\section*{Slater--Condon elements of single and double excitations by contraction}

\textbf{Question.} Take a single determinant $\Phi$ as the Fermi vacuum. Evaluate by contraction the elements of the normal-ordered Hamiltonian between $\Phi$ and its singly and doubly excited determinants, and between two singly excited determinants. Form the singlet and triplet combinations for a closed shell, and apply the results to the $1s\to2s$ excitation of Li$^+$.

\subsection*{(a) Premises and conventions}

The electrons are nonrelativistic, the nuclei are fixed, and atomic units are used, with energies in hartree ($E_{\mathrm h}$). The one-electron basis is a finite orthonormal set of spin orbitals $\chi_p$, which may be complex. The operators $p^\dagger$ and $p$ create and annihilate an electron in $\chi_p$ and obey
\begin{equation}
p^\dagger q+q\,p^\dagger=\delta_{pq},\qquad pq+qp=0,\qquad p^\dagger q^\dagger+q^\dagger p^\dagger=0 .
\end{equation}
In this basis the electronic Hamiltonian is
\begin{equation}\label{eq:H}
H=\sum_{pq}h_{pq}\,p^\dagger q+\frac14\sum_{pqrs}\langle pq\|rs\rangle\,p^\dagger q^\dagger s\,r .
\end{equation}
Here $h_{pq}$ is the element of the kinetic energy plus the nuclear attraction. With $\xi$ for the space and spin coordinates of an electron, the two-electron integrals are
\begin{equation}
\begin{aligned}
\langle pq|rs\rangle&=\iint\chi_p^*(\xi_1)\chi_q^*(\xi_2)\frac{1}{r_{12}}\chi_r(\xi_1)\chi_s(\xi_2)\,d\xi_1\,d\xi_2,\\
\langle pq\|rs\rangle&=\langle pq|rs\rangle-\langle pq|sr\rangle .
\end{aligned}
\end{equation}
Exchanging the integration variables gives $\langle pq|rs\rangle=\langle qp|sr\rangle$, and hence
\begin{equation}\label{eq:anti}
\langle pq\|rs\rangle=-\langle qp\|rs\rangle=-\langle pq\|sr\rangle=\langle qp\|sr\rangle .
\end{equation}

The reference $\Phi$ is a normalized determinant of these spin orbitals. The indices $i,j,k,l$ denote spin orbitals occupied in $\Phi$, the indices $a,b$ unoccupied (virtual) ones, and $p,q,r,s$ either kind. The occupation number $n_p$ is 1 for an occupied and 0 for a virtual spin orbital. The phases of the excited determinants are fixed by
\begin{equation}\label{eq:dets}
\begin{aligned}
|\Phi_i^a\rangle&=a^\dagger i\,|\Phi\rangle, &\qquad \langle\Phi_i^a|&=\langle\Phi|\,i^\dagger a,\\
|\Phi_{ij}^{ab}\rangle&=a^\dagger b^\dagger j\,i\,|\Phi\rangle, &\qquad \langle\Phi_{ij}^{ab}|&=\langle\Phi|\,i^\dagger j^\dagger b\,a .
\end{aligned}
\end{equation}

\subsection*{(b) Contraction rules}

Since $a|\Phi\rangle=0$ and $i^\dagger|\Phi\rangle=0$, the operators $a$ and $i^\dagger$ are the quasiparticle annihilators of the Fermi vacuum. Their adjoints $a^\dagger$ and $i$ are the quasiparticle creators. The normal product $\{\cdots\}$ places all quasiparticle creators to the left of all quasiparticle annihilators and multiplies by the sign of the permutation. A normal product of one or more operators therefore has zero expectation value in $\Phi$. Each string in Eq.~\eqref{eq:dets} consists of quasiparticle operators of one kind, so it equals its own normal product.

The contraction of two operators $A$ and $B$ is the number $\overline{AB}=AB-\{AB\}=\langle\Phi|AB|\Phi\rangle$. The anticommutation relations give
\begin{equation}\label{eq:contr}
\overline{p^\dagger q}=n_p\,\delta_{pq},\qquad
\overline{p\,q^\dagger}=(1-n_p)\,\delta_{pq},\qquad
\overline{p\,q}=\overline{p^\dagger q^\dagger}=0 .
\end{equation}
Thus a nonzero contraction has either a dagger on its left member and an occupied index (a hole line), or a dagger on its right member and a virtual index (a particle line).

Wick's theorem, which holds for a single-determinant vacuum, states that a product of creation and annihilation operators equals its normal product plus the normal products with all possible sets of contractions. In its generalized form, for a product of strings that are each in normal order, contractions within one string are omitted. Taking the expectation value in $\Phi$ removes every term that has an uncontracted operator, which leaves three rules.
\begin{enumerate}
\item The expectation value is the sum over all complete pairings in which no pair lies within one normal product.
\item Each pairing contributes the product of its contractions, Eq.~\eqref{eq:contr}.
\item Its sign is $(-1)^c$, where $c$ is the number of crossings. With the operators numbered from the left, the pairs $(m,n)$ and $(m',n')$ cross when $m<m'<n<n'$.
\end{enumerate}
The third rule follows by bringing the members of each pair together. Another pair lying wholly between them costs two transpositions, whereas a pair that crosses costs one.

\subsection*{(c) The normal-ordered Hamiltonian}

Wick's theorem applied to the two strings of Eq.~\eqref{eq:H} gives
\begin{equation}
p^\dagger q=\{p^\dagger q\}+n_p\delta_{pq}
\end{equation}
and
\begin{equation}
\begin{aligned}
p^\dagger q^\dagger s\,r={}&\{p^\dagger q^\dagger s\,r\}
+n_p\delta_{pr}\{q^\dagger s\}+n_q\delta_{qs}\{p^\dagger r\}\\
&-n_p\delta_{ps}\{q^\dagger r\}-n_q\delta_{qr}\{p^\dagger s\}
+n_pn_q(\delta_{pr}\delta_{qs}-\delta_{ps}\delta_{qr}).
\end{aligned}
\end{equation}
Multiply the second identity by $\frac14\langle pq\|rs\rangle$ and sum. After the free indices are renamed $p$ and $q$, the four singly contracted terms become
\begin{equation}
\frac14\sum_{pqk}\Big[\langle kp\|kq\rangle+\langle pk\|qk\rangle-\langle kp\|qk\rangle-\langle pk\|kq\rangle\Big]\{p^\dagger q\}
=\sum_{pqk}\langle pk\|qk\rangle\{p^\dagger q\},
\end{equation}
because Eq.~\eqref{eq:anti} makes the four signed integrals equal. The two doubly contracted terms are also equal and add up to $\frac12\sum_{kl}\langle kl\|kl\rangle$. Collecting the constants gives the reference energy,
\begin{equation}\label{eq:E0}
E_0=\langle\Phi|H|\Phi\rangle=\sum_k h_{kk}+\frac12\sum_{kl}\langle kl\|kl\rangle ,
\end{equation}
and collecting the coefficients of $\{p^\dagger q\}$ gives the Fock matrix,
\begin{equation}\label{eq:fock}
f_{pq}=h_{pq}+\sum_k\langle pk\|qk\rangle .
\end{equation}
The normal-ordered Hamiltonian $H_N=H-E_0$ is then $H_N=F_N+V_N$, with
\begin{equation}
F_N=\sum_{pq}f_{pq}\{p^\dagger q\},\qquad
V_N=\frac14\sum_{pqrs}\langle pq\|rs\rangle\{p^\dagger q^\dagger s\,r\}.
\end{equation}

\subsection*{(d) A single excitation and the reference}

The one-body part requires the string $\{i^\dagger a\}\{p^\dagger q\}$. By Eq.~\eqref{eq:contr}, $i^\dagger$ must pair with $q$ and $a$ with $p^\dagger$. The pairs $(1,4)$ and $(2,3)$ do not cross, so
\begin{equation}
\langle\Phi|\{i^\dagger a\}\{p^\dagger q\}|\Phi\rangle=\delta_{iq}\delta_{ap}.
\end{equation}
The four operators of $V_N$ cannot all find partners among the two of the bra, so $V_N$ contributes zero by rule 1. Summing with $f_{pq}$ gives
\begin{equation}\label{eq:single}
\boxed{\langle\Phi_i^a|H_N|\Phi\rangle=f_{ai}}
\end{equation}
If the orbitals satisfy the Hartree--Fock condition $f_{ai}=0$, the single excitations do not couple to the reference, which is Brillouin's theorem. That condition is not imposed in what follows.

\subsection*{(e) A double excitation and the reference}

The bra now supplies four operators and $F_N$ two, so $F_N$ contributes zero. For $V_N$ the string is
\begin{equation}
\{i^\dagger j^\dagger b\,a\}\{p^\dagger q^\dagger s\,r\},
\end{equation}
with positions 1 to 8. The operators $i^\dagger$ and $j^\dagger$ pair with $s$ and $r$ in either order, and $b$ and $a$ pair with $p^\dagger$ and $q^\dagger$ in either order. There are thus four pairings. The last column lists the signed integral that remains after summation over $p,q,r,s$:
\begin{equation}
\begin{array}{c|c|c|c}
\text{pairs}&(p,q,r,s)&c&\text{term}\\ \hline
(1,8)(2,7)(3,6)(4,5)&(a,b,i,j)&0&+\langle ab\|ij\rangle\\
(1,8)(2,7)(3,5)(4,6)&(b,a,i,j)&1&-\langle ba\|ij\rangle\\
(1,7)(2,8)(3,6)(4,5)&(a,b,j,i)&1&-\langle ab\|ji\rangle\\
(1,7)(2,8)(3,5)(4,6)&(b,a,j,i)&2&+\langle ba\|ji\rangle
\end{array}
\end{equation}
By Eq.~\eqref{eq:anti} each term equals $\langle ab\|ij\rangle$, and their number cancels the factor $\frac14$:
\begin{equation}\label{eq:double}
\boxed{\langle\Phi_{ij}^{ab}|H_N|\Phi\rangle=\langle ab\|ij\rangle}
\end{equation}
A triple or higher excitation supplies at least six operators, more than either part of $H_N$ can absorb. Its element with the reference is therefore zero.

\subsection*{(f) Two single excitations}

\emph{One-body part.} The string is $\{i^\dagger a\}\{p^\dagger q\}\{b^\dagger j\}$, with positions 1 to 6. The operator $i^\dagger$ can pair with $j$ or with $q$. In the first case $p^\dagger$ and $q$, which may not pair with each other, must pair with $a$ and $b^\dagger$. In the second case $j$ must pair with $p^\dagger$, which leaves $a$ with $b^\dagger$. The two pairings are
\begin{equation}
\begin{array}{c|c|c}
\text{pairs}&c&\text{value}\\ \hline
(1,6)(2,3)(4,5)&0&+\delta_{ij}\delta_{ap}\delta_{qb}\\
(1,4)(2,5)(3,6)&3&-\delta_{iq}\delta_{ab}\delta_{pj}
\end{array}
\end{equation}
Summing with $f_{pq}$ gives
\begin{equation}\label{eq:Fpart}
\langle\Phi_i^a|F_N|\Phi_j^b\rangle=\delta_{ij}f_{ab}-\delta_{ab}f_{ji}.
\end{equation}
In the hole term the index $j$ of the ket stands first, because $j$ is contracted with $p^\dagger$.

\emph{Two-body part.} The string is
\begin{equation}
\{i^\dagger a\}\{p^\dagger q^\dagger s\,r\}\{b^\dagger j\},
\end{equation}
with positions 1 to 8. The four operators of $V_N$ use up all four outer operators, so no pair joins the bra to the ket. The operator $a$ pairs with $p^\dagger$ or $q^\dagger$, and $j$ takes the other one. The operator $i^\dagger$ pairs with $r$ or $s$, and $b^\dagger$ takes the other one. Again there are four pairings:
\begin{equation}
\begin{array}{c|c|c|c}
\text{pairs}&(p,q,r,s)&c&\text{term}\\ \hline
(1,6)(2,3)(4,8)(5,7)&(a,j,i,b)&2&+\langle aj\|ib\rangle\\
(1,5)(2,3)(4,8)(6,7)&(a,j,b,i)&1&-\langle aj\|bi\rangle\\
(1,6)(2,4)(3,8)(5,7)&(j,a,i,b)&3&-\langle ja\|ib\rangle\\
(1,5)(2,4)(3,8)(6,7)&(j,a,b,i)&2&+\langle ja\|bi\rangle
\end{array}
\end{equation}
Each term equals $\langle aj\|ib\rangle$, so the factor $\frac14$ cancels. Adding Eq.~\eqref{eq:Fpart} gives
\begin{equation}\label{eq:ss}
\boxed{\langle\Phi_i^a|H_N|\Phi_j^b\rangle=\delta_{ij}f_{ab}-\delta_{ab}f_{ji}+\langle aj\|ib\rangle}
\end{equation}

The overlap string $\{i^\dagger a\}\{b^\dagger j\}$ has one pairing, without a crossing, so $\langle\Phi_i^a|\Phi_j^b\rangle=\delta_{ij}\delta_{ab}$. The element of the full $H$ is therefore Eq.~\eqref{eq:ss} plus $E_0\delta_{ij}\delta_{ab}$. Equations~\eqref{eq:single} and \eqref{eq:double} hold unchanged for $H$, since excited determinants are orthogonal to $\Phi$. All three results rest on orthonormal spin orbitals, a single-determinant reference and a Hamiltonian of the form \eqref{eq:H}.

\subsection*{(g) Closed-shell singlets and triplets}

Add the premises that $H$ is free of spin and that $\Phi$ is a closed shell, each occupied spatial orbital holding one $\alpha$ and one $\beta$ electron. The virtual spatial orbitals are also common to both spins. From here on the letters label spatial orbitals $\phi_p$, and spin is shown by $\sigma,\tau\in\{\alpha,\beta\}$. Define
\begin{equation}
(pq|rs)=\iint\phi_p^*(\mathbf r_1)\phi_q(\mathbf r_1)\frac{1}{r_{12}}\phi_r^*(\mathbf r_2)\phi_s(\mathbf r_2)\,d^3r_1\,d^3r_2 .
\end{equation}
Orthonormality of the spin functions gives
\begin{equation}\label{eq:spinint}
\langle p\sigma\,q\tau|r\sigma'\,s\tau'\rangle=\delta_{\sigma\sigma'}\delta_{\tau\tau'}\,(pr|qs).
\end{equation}
In Eq.~\eqref{eq:fock} both spins of an occupied orbital contribute to the direct term, and one contributes to the exchange term. The Fock matrix is therefore diagonal in spin, with the spatial part
\begin{equation}\label{eq:fockcs}
f_{pq}=h_{pq}+\sum_k\big[2(pq|kk)-(pk|kq)\big].
\end{equation}
Write $D=\delta_{ij}f_{ab}-\delta_{ab}f_{ji}$. For excitations that conserve spin, Eqs.~\eqref{eq:ss} and \eqref{eq:spinint} give
\begin{equation}\label{eq:block}
\langle\Phi_{i\sigma}^{a\sigma}|H_N|\Phi_{j\tau}^{b\tau}\rangle
=(ai|jb)+\delta_{\sigma\tau}\big[D-(ab|ji)\big].
\end{equation}
As a $2\times2$ matrix in $\sigma$ and $\tau$, this has equal diagonal entries and equal off-diagonal entries. It is diagonalized by the normalized combinations
\begin{equation}
|{}^1\Phi_i^a\rangle=\frac{|\Phi_{i\alpha}^{a\alpha}\rangle+|\Phi_{i\beta}^{a\beta}\rangle}{\sqrt2},\qquad
|{}^3\Phi_i^a\rangle=\frac{|\Phi_{i\alpha}^{a\alpha}\rangle-|\Phi_{i\beta}^{a\beta}\rangle}{\sqrt2}.
\end{equation}

To identify their spins, use $S_+=\sum_p p_\alpha^\dagger p_\beta$ and its adjoint $S_-$, both of which annihilate the closed shell. The anticommutation relations give
\begin{equation}
\begin{aligned}
{}[S_+,a_\alpha^\dagger i_\alpha]&=-a_\alpha^\dagger i_\beta,\qquad
[S_+,a_\beta^\dagger i_\beta]=a_\alpha^\dagger i_\beta,\\
{}[S_-,a_\alpha^\dagger i_\beta]&=a_\beta^\dagger i_\beta-a_\alpha^\dagger i_\alpha .
\end{aligned}
\end{equation}
Both combinations have $M_S=0$, so $S^2$ acts on them as $S_-S_+$. The sum is annihilated by $S_+$ and is a singlet. The difference is sent by $S_+$ to $-\sqrt2\,|\Phi_{i\beta}^{a\alpha}\rangle$, which $S_-$ sends to $2\,|{}^3\Phi_i^a\rangle$. It has $S(S+1)=2$ and is a triplet.

The spin-independent term $(ai|jb)$ fills all four entries of Eq.~\eqref{eq:block}. It is therefore doubled in the singlet and cancels in the triplet:
\begin{equation}\label{eq:st}
\boxed{\begin{aligned}
\langle{}^1\Phi_i^a|H_N|{}^1\Phi_j^b\rangle&=\delta_{ij}f_{ab}-\delta_{ab}f_{ji}+2(ai|jb)-(ab|ji),\\
\langle{}^3\Phi_i^a|H_N|{}^3\Phi_j^b\rangle&=\delta_{ij}f_{ab}-\delta_{ab}f_{ji}-(ab|ji).
\end{aligned}}
\end{equation}
The elements between a singlet and a triplet vanish. For the $M_S=1$ determinants $\Phi_{i\beta}^{a\alpha}$, the two-body part of Eq.~\eqref{eq:ss} is $\langle a\alpha\,j\beta\|i\beta\,b\alpha\rangle=-(ab|ji)$, which reproduces the triplet result. Equations~\eqref{eq:single} and \eqref{eq:double} give the couplings to the reference:
\begin{equation}\label{eq:coup}
\langle{}^1\Phi_i^a|H_N|\Phi\rangle=\sqrt2\,f_{ai},\qquad
\langle{}^3\Phi_i^a|H_N|\Phi\rangle=0,\qquad
\langle\Phi_{i\alpha\,i\beta}^{a\alpha\,a\beta}|H_N|\Phi\rangle=(ai|ai).
\end{equation}

\subsection*{(h) Illustration: $1s\to2s$ in Li$^+$}

\emph{Model.} The ion has two electrons and the nuclear charge $Z=3$. Assume as the orbital basis the unscreened hydrogenic functions $1s$ (label 1, doubly occupied in $\Phi$) and $2s$ (label 2, virtual). The numbers below belong to this two-orbital model. With $x=Zr$, the orbitals are $\phi_p=Z^{3/2}u_p(x)/(\sqrt{4\pi}\,x)$, where
\begin{equation}
u_1=2x\,e^{-x},\qquad u_2=\frac{x(2-x)}{2\sqrt2}\,e^{-x/2}.
\end{equation}
They are real, orthonormal eigenfunctions of the one-electron Hamiltonian, with $h_{11}=-Z^2/2$, $h_{22}=-Z^2/8$ and $h_{21}=0$.

\emph{Integrals.} The angular average of $1/r_{12}$ is $1/\max(r_1,r_2)$. With $\rho_{pq}=u_pu_q$, the integrals over these $s$ orbitals reduce to
\begin{equation}
(pq|rs)=Z\int_0^\infty\rho_{pq}\,Y_{rs}\,dx,\qquad
Y_{rs}(x)=\frac1x\int_0^x\rho_{rs}(y)\,dy+\int_x^\infty\frac{\rho_{rs}(y)}{y}\,dy .
\end{equation}
Integration by parts gives the two potentials needed,
\begin{equation}
Y_{11}=\frac1x-\Big(1+\frac1x\Big)e^{-2x},\qquad
Y_{12}=\frac{2\sqrt2}{27}(2+3x)\,e^{-3x/2}.
\end{equation}
Using $\int_0^\infty x^ne^{-\lambda x}dx=n!/\lambda^{n+1}$ for $\lambda>0$, one finds
\begin{equation}
\begin{aligned}
J_{11}&=(11|11)=Z\Big[1-4\int_0^\infty(x+x^2)e^{-4x}dx\Big]=\frac58Z,\\
J_{12}&=(22|11)=Z\Big[\frac14-\frac18\int_0^\infty(4x-3x^3+x^4)e^{-3x}dx\Big]=\frac{17}{81}Z,\\
K_{12}&=(21|12)=\frac{2Z}{27}\int_0^\infty(4x^2+4x^3-3x^4)e^{-3x}dx=\frac{2^4}{3^6}Z,\\
L&=(21|11)=\frac{8\sqrt2\,Z}{27}\int_0^\infty(2x^2+3x^3)e^{-7x/2}dx=\frac{2^{12}\sqrt2}{3^3\,7^4}Z .
\end{aligned}
\end{equation}
For Li$^+$ these are $J_{11}=1.8750$, $J_{12}=0.6296$, $K_{12}=0.0658$ and $L=0.2681$, all in hartree.

\emph{Reference energy and Fock matrix.} Equations~\eqref{eq:E0} and \eqref{eq:fockcs}, with one occupied spatial orbital, give
\begin{equation}
\begin{aligned}
E_0&=2h_{11}+J_{11}=-7.1250\,E_{\mathrm h},\\
f_{11}&=h_{11}+J_{11}=-2.6250\,E_{\mathrm h},\\
f_{22}&=h_{22}+2J_{12}-K_{12}=0.0684\,E_{\mathrm h},\\
f_{21}&=h_{21}+2L-L=0.2681\,E_{\mathrm h}.
\end{aligned}
\end{equation}
Since $f_{21}\ne0$, the assumed orbitals do not satisfy the Hartree--Fock condition.

\emph{Couplings to the reference.} For real orbitals $(21|21)=K_{12}$. By Eq.~\eqref{eq:coup}, the $1s2s$ singlet and the $2s^2$ determinant couple to $\Phi$ through
\begin{equation}
\begin{aligned}
\langle{}^1\Phi_1^2|H_N|\Phi\rangle&=\sqrt2\,f_{21}=0.3791\,E_{\mathrm h},\\
\langle\Phi_{1\alpha\,1\beta}^{2\alpha\,2\beta}|H_N|\Phi\rangle&=K_{12}=0.0658\,E_{\mathrm h},
\end{aligned}
\end{equation}
while the coupling of the triplet is zero. Neither $\Phi$ nor the singlet is therefore an eigenfunction of $H$.

\emph{Diagonal elements.} Let $\omega_S$ and $\omega_T$ be the energy expectation values of the singlet and the triplet, measured from $E_0$. Put $i=j=1$ and $a=b=2$ in Eq.~\eqref{eq:st}:
\begin{equation}\label{eq:omega}
\omega_S=f_{22}-f_{11}+2K_{12}-J_{12},\qquad
\omega_T=f_{22}-f_{11}-J_{12}.
\end{equation}
Inserting the Fock elements gives, with the upper sign for the singlet,
\begin{equation}
\omega_{S,T}=h_{22}-h_{11}-J_{11}+J_{12}\pm K_{12}
=\frac38Z^2-\Big(\frac58-\frac{17}{81}\mp\frac{2^4}{3^6}\Big)Z .
\end{equation}
As a check without contractions, the spatial functions $[\phi_1(\mathbf r_1)\phi_2(\mathbf r_2)\pm\phi_2(\mathbf r_1)\phi_1(\mathbf r_2)]/\sqrt2$ have the expectation values $h_{11}+h_{22}+J_{12}\pm K_{12}$. Subtracting $E_0$ gives the same expression.

In Eq.~\eqref{eq:omega} the one-body part is $f_{22}-f_{11}=2.6934\,E_{\mathrm h}$. The two-body part lowers both elements: it is $-0.4979\,E_{\mathrm h}$ for the singlet and $-0.6296\,E_{\mathrm h}$ for the triplet. The $1s\to2s$ diagonal elements of the model are thus
\begin{equation}
\boxed{\begin{aligned}
\omega_S&=2.1955\,E_{\mathrm h}=59.74\ \mathrm{eV},\\
\omega_T&=2.0638\,E_{\mathrm h}=56.16\ \mathrm{eV},
\end{aligned}}
\end{equation}
and the triplet lies below the singlet by $2K_{12}=3.58$ eV.

The plot below shows $\omega_S$, $\omega_T$ and their one-body part $f_{22}-f_{11}$, each divided by $Z^2$, for two-electron ions in the same two-orbital model, with Li$^+$ marked at $Z=3$. At every $Z$ the triplet lies $J_{12}$ below the one-body part, and the exchange term $2K_{12}$ raises the singlet by only a small part of that distance. Since all the two-electron integrals are proportional to $Z$, the three curves approach the value without electron repulsion, $(h_{22}-h_{11})/Z^2=\frac38$, from below, with differences that fall as $1/Z$.

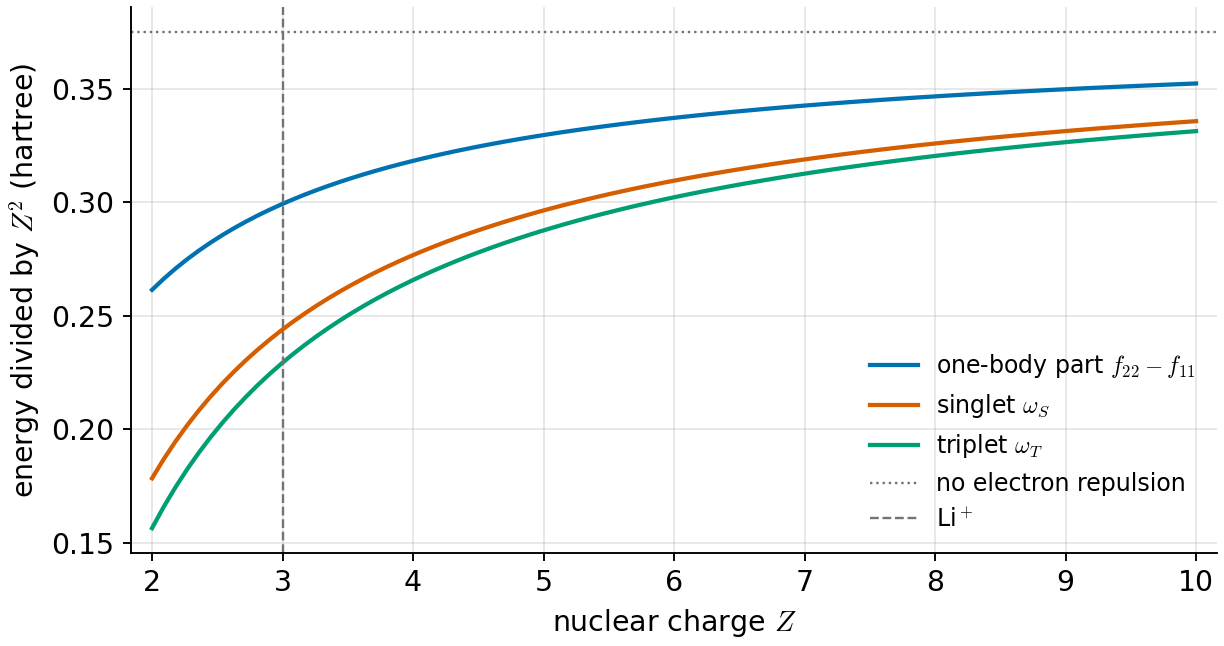

